**Question.** I step the substrate of a nitride stack to −100 V while its two-dimensional electron gas stays grounded. Below the electron gas lie 300 nm of undoped GaN (layer 1) and 1000 nm of carbon-doped GaN (layer 2). For leaky layers with permittivities $\varepsilon_i$, conductivities $c_i$ and thicknesses $d_i$, I have these formulas for the final interface charge per area and its time constant:

$$|\sigma_\infty|=|V|\,\frac{|\varepsilon_2c_1-\varepsilon_1c_2|}{c_1d_2+c_2d_1},\qquad \tau=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{c_1d_2+c_2d_1}.$$

What is the smallest model that gives them exactly, and what sign does the charge have?

**Answer.** One circuit node is enough: the interface, at potential $\phi(t)$.

**Premises.** The layers are uniform, ohmic and initially neutral, with constant $\varepsilon_i$ and $c_i$. The electron gas and the substrate are equipotentials that exchange charge freely with the layers, and the whole step $V$ falls across the two layers. Inside a layer, Gauss's law and charge conservation give $\dot\rho=-(c_i/\varepsilon_i)\rho$, so $\rho$ stays zero. Each field is therefore uniform, and each layer is a capacitor in parallel with a conductor. Per unit area,

$$C_i=\varepsilon_i/d_i,\qquad G_i=c_i/d_i.$$

**Solution.** The node's charge and its rate of change are

$$\sigma=C_1\phi+C_2(\phi-V),\qquad \dot\sigma=-G_1\phi-G_2(\phi-V).$$

Finite currents move no charge in zero time, so $\sigma(0^+)=0$. Hence

$$\phi(0^+)=\frac{C_2V}{C_1+C_2},\qquad \phi(\infty)=\frac{G_2V}{G_1+G_2},$$

$$\sigma(t)=\sigma_\infty\left(1-e^{-t/\tau}\right),\qquad \sigma_\infty=V\,\frac{C_1G_2-C_2G_1}{G_1+G_2},\qquad \tau=\frac{C_1+C_2}{G_1+G_2}.$$

**Comparison with the general statement.** Inserting $C_i$ and $G_i$ and multiplying numerator and denominator by $d_1d_2$ gives

$$\sigma_\infty=V\,\frac{\varepsilon_1c_2-\varepsilon_2c_1}{c_1d_2+c_2d_1},\qquad \tau=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{c_1d_2+c_2d_1}.$$

These are your formulas, now with the sign of the charge.

**Numbers.** I take both layers to have relative permittivity 10.4, the compiled value for GaN parallel to $c$ at 300 K (Ioffe Institute), with the field along $c$. The conductivities are assumed: $c_1=$ 5 × 10⁻¹⁴ S/cm and $c_2=$ 10⁻¹³ S/cm. The results belong to this model.

| Quantity | One-node circuit | Layer formula |
|---|---:|---:|
| $\tau$ (s) | 15.0 | 15.0 |
| $\sigma_\infty/q$ (cm⁻²) | −3.59 × 10¹² | −3.59 × 10¹² |

Here $q>0$ is the elementary charge. The interface potential moves from −23.1 V just after the step to −37.5 V in the steady state.

**Sign and effect on the channel.** With equal permittivities, $\sigma_\infty$ has the sign of $V(c_2-c_1)$. Here $V<0$ and $c_2>c_1$, so the stored charge is negative. If the field above the electron gas stays fixed, the gas carries the extra charge $-C_1\phi$ per area relative to its state before the step. During the slow charging it therefore loses a further electron density

$$\Delta n=\frac{C_1}{C_1+C_2}\,\frac{|\sigma_\infty|}{q},$$

which is 2.76 × 10¹² cm⁻². For an assumed initial density of 10¹³ cm⁻², the total loss $C_1|\phi(\infty)|/q=$ 7.18 × 10¹² cm⁻² leaves electrons in the channel.

If instead $\varepsilon_1/c_1=\varepsilon_2/c_2$, then $\sigma_\infty=0$: the capacitive and resistive voltage divisions coincide, and the interface stays neutral.

A layer 2 that conducts less than layer 1 leaves positive charge at the interface, whereas one that conducts more leaves negative charge. The plot shows $\sigma_\infty/q$ against $c_2$ for $V=$ −100 V, $c_1=$ 5 × 10⁻¹⁴ S/cm, $d_1=$ 300 nm, $d_2=$ 1000 nm and a relative permittivity of 10.4 in both layers. The charge passes through zero at $c_2=c_1$ and levels off when either layer conducts far better than the other.

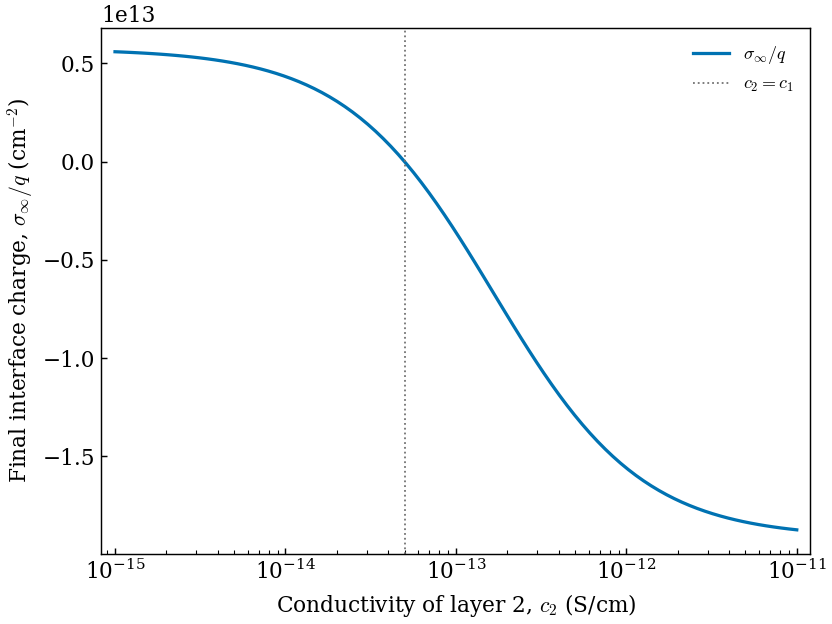

